# Speed bound for a via etch with protected sidewalls

## Model

A via is etched in identical cycles: deposition for a time $t_d$, then etching for $t_e$, with instantaneous switching.

- During deposition, polymer grows at $g$ on all surfaces and no silicon is removed.
- During etching, growth stops and polymer clears at $v_f$ on the floor and $v_w<v_f$ on the wall. The bare floor recedes at $R$.
- All rates are constant, and silicon is removed vertically only.
- Newly formed wall gets its first coat in the next deposition. It is *protected* if that coat lasts to the end of the following etch step.

Assumed model values: $g$ = 5 nm/s, $v_f$ = 20 nm/s, $v_w$ = 2 nm/s, $R$ = 10 µm/min.

Each deposition adds a thickness $gt_d$. The floor clears after $t_c=gt_d/v_f$, and protection requires

$$t_e\le \frac{gt_d}{v_w}.\tag{1}$$

The depth gained per cycle is zero for $t_e\le t_c$, and otherwise

$$\Delta z=R\left(t_e-\frac{gt_d}{v_f}\right).\tag{2}$$

## Wrong attempt

**This attempt is wrong.** Take the mean rate as

$$\bar R_{\rm wrong}=\frac{\Delta z}{t_e}=R\left(1-\frac{gt_d}{v_ft_e}\right).\tag{W1}$$

It rises with $t_e$, so equality in (1) gives the supposed top speed

$$\bar R_{\rm wrong,max}=R\left(1-\frac{v_w}{v_f}\right),\tag{W2}$$

or 9 µm/min (wrong).

## Symptom

The growth rate has dropped out. Let $g\to0$ at fixed $t_e$: (1) forces $t_d\to\infty$ while $\Delta z<Rt_e$. Depth per elapsed time must vanish, yet (W2) stays constant.

A single cycle also exposes it. With $t_d$ = 2 s, (1) allows $t_e$ = 5 s. Over this period (W2) promises 1.05 µm. A floor bare for the whole etch step would recede just 0.833 µm.

## Faulty line

(W1) divides by $t_e$. Deposition removes no silicon but takes time, so the denominator must be the full period $t_d+t_e$.

## Mended derivation

With $x=t_e/t_d$, (2) gives

$$\bar R=\frac{\Delta z}{t_d+t_e}=R\,\frac{x-g/v_f}{1+x},\qquad \frac{g}{v_f}<x\le\frac{g}{v_w}.$$

This interval is nonempty because $v_w<v_f$. The slope is positive:

$$\frac{d\bar R}{dx}=R\,\frac{1+g/v_f}{(1+x)^2}>0.$$

The maximum therefore lies at $x=g/v_w$:

$$\boxed{\bar R\le\bar R_{\max}=R\,\frac{g\,(1-v_w/v_f)}{g+v_w}}\tag{3}$$

At equality the wall film runs out just as the etch step ends. Scaling both step times together leaves $x$ unchanged, so the bound is independent of the cycle period. It vanishes as $g\to0$, as required, and tends to (W2) as $g\to\infty$.

How fast must the polymer grow before (W2) comes close to the true bound? The plot shows (3) and (W2) against $g$, with $v_f$ = 20 nm/s, $v_w$ = 2 nm/s and $R$ = 10 µm/min held fixed. While (W2) stays at 9 µm/min, the true bound reaches only half of that at $g=v_w$ and comes close only for $g\gg v_w$, where deposition takes a negligible share of the cycle.

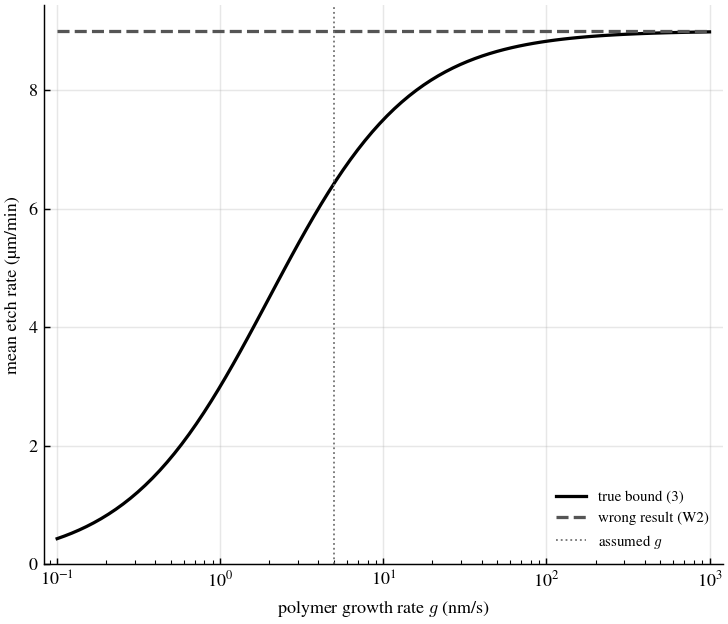

## Size of the error

Dividing (W2) by (3),

$$\frac{\bar R_{\rm wrong,max}}{\bar R_{\max}}=1+\frac{v_w}{g}.$$

The model's true bound is **6.43 µm/min**, so (W2) overstates it by 40%.

The cycle above spends 0.500 s clearing the floor and gains 0.750 µm in 7 s. A via 90 µm deep takes 120 cycles and 14 min, against 10 min from (W2). The missing 4 min is the total deposition time.